The nonlocal part of a pseudopotential is built from projectors, and its off-diagonal coefficients are hard to judge from a table. This kind of figure turns them into areas. Here it is used to estimate an energy that isn't drawn: what the coupling between silicon's two s projectors contributes when the electron's function is $p_1$ itself.

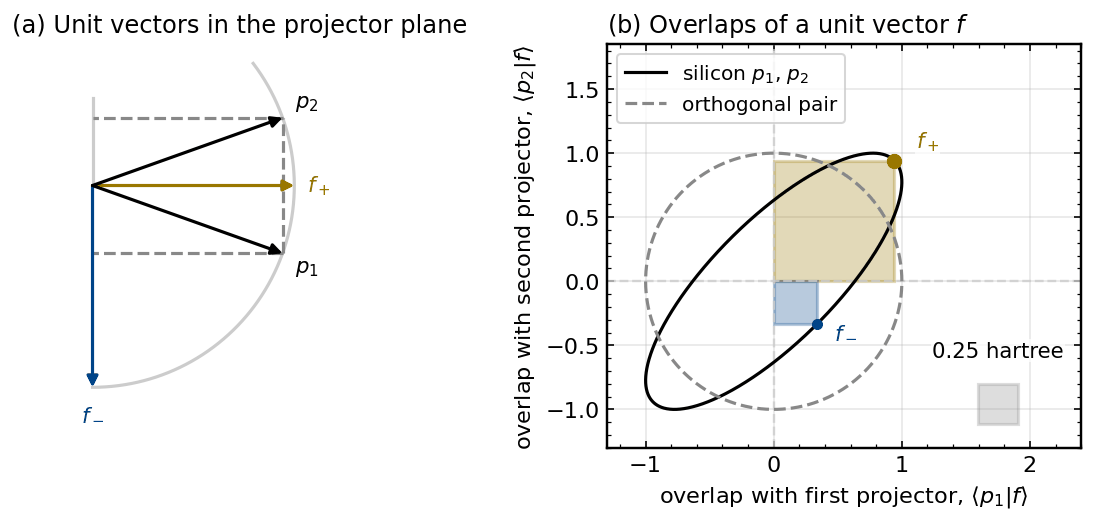

**1. Know what an area means.** The projectors $p_1$ and $p_2$ are normalised Gaussian-type functions from the Hartwigsen-Goedecker-Hutter pseudopotential for the local density approximation. Their coupling is

$$\Delta V=h_{12}\bigl(|p_1\rangle\langle p_2|+|p_2\rangle\langle p_1|\bigr),$$

where $h_{12}$ is an energy coefficient. For a real, normalised function $f$, the expectation value is

$$E=2h_{12}\,\langle p_1|f\rangle\langle p_2|f\rangle .$$

The product of overlaps is the signed area of the rectangle between the origin and the point for $f$ in panel (b). For silicon $h_{12}$ is negative, so points in the upper right and lower left quadrants mean attraction, and the other two quadrants mean repulsion.

**2. Trace a point back to its function.** In panel (a), the dashed lines drop the tips of $p_1$ and $p_2$ onto the directions of $f_+$ and $f_-$. Both tips project to the same place on $f_+$, close to its end: two large, equal overlaps. Along $f_-$ they land on opposite sides of the origin, giving two small overlaps of opposite sign. These pairs are the coordinates of the olive and blue points in (b). Turning $f$ through the whole plane traces the black ellipse.

**3. Calibrate.** The grey key square has a side of a little over 0.3, so about ten of them fill a unit square. One unit of area is therefore worth about $10\times0.25=2.5$ hartree. This also gives the coefficient: unit area stands for $2|h_{12}|$, so $h_{12}\approx-1.25$ hartree.

Test the scale on the olive square. Its side is about three times that of the key, so its area is about nine keys, and $f_+$ is lowered by roughly $9\times0.25\approx2.3$ hartree. Compare the blue square with the key in the same way to find how much $f_-$ is raised.

**4. Find the undrawn point.** Now set $f=p_1$. Its overlap with the first projector is exactly 1, the largest value possible, so its point is where the ellipse reaches furthest right. Read the height of that point. The rectangle has width 1, so this height is also its area; multiply by 2.5 hartree and attach the minus sign. You should get an attraction of just under 2 hartree.

An off-diagonal coefficient has thus produced a large expectation value in one of the projectors themselves. The dashed circle shows why. For an orthogonal pair, the furthest point to the right lies on the horizontal axis, its rectangle has no area, and the coupling energy of $p_1$ is zero. The height you read is the overlap $\langle p_1|p_2\rangle$, and it is what lets $h_{12}$ act within a single projector.

**5. Use the outline as a bound.** Curves of constant energy in (b) are hyperbolas, on which the product of the coordinates is fixed. The outermost ones that still touch the ellipse do so at $f_\pm$ and at their mirror images through the origin. The two coloured squares therefore give the extreme energies of the coupling.

On the circle, the corresponding points lie on the diagonals, at $(0.71,\pm0.71)$. Each square there has area 0.5, so the same $h_{12}$ would give a balanced $\mp1.25$ hartree. Overlap between the projectors makes the attractive extreme much stronger and nearly removes the repulsive one.

A real valence function also has parts outside the projector plane. With its norm still 1, its point then falls inside the ellipse, and the same area rule applies. The result is the energy of this one term in that function. Removing the term also lets the function readjust, so the shift of a level has to be calculated separately.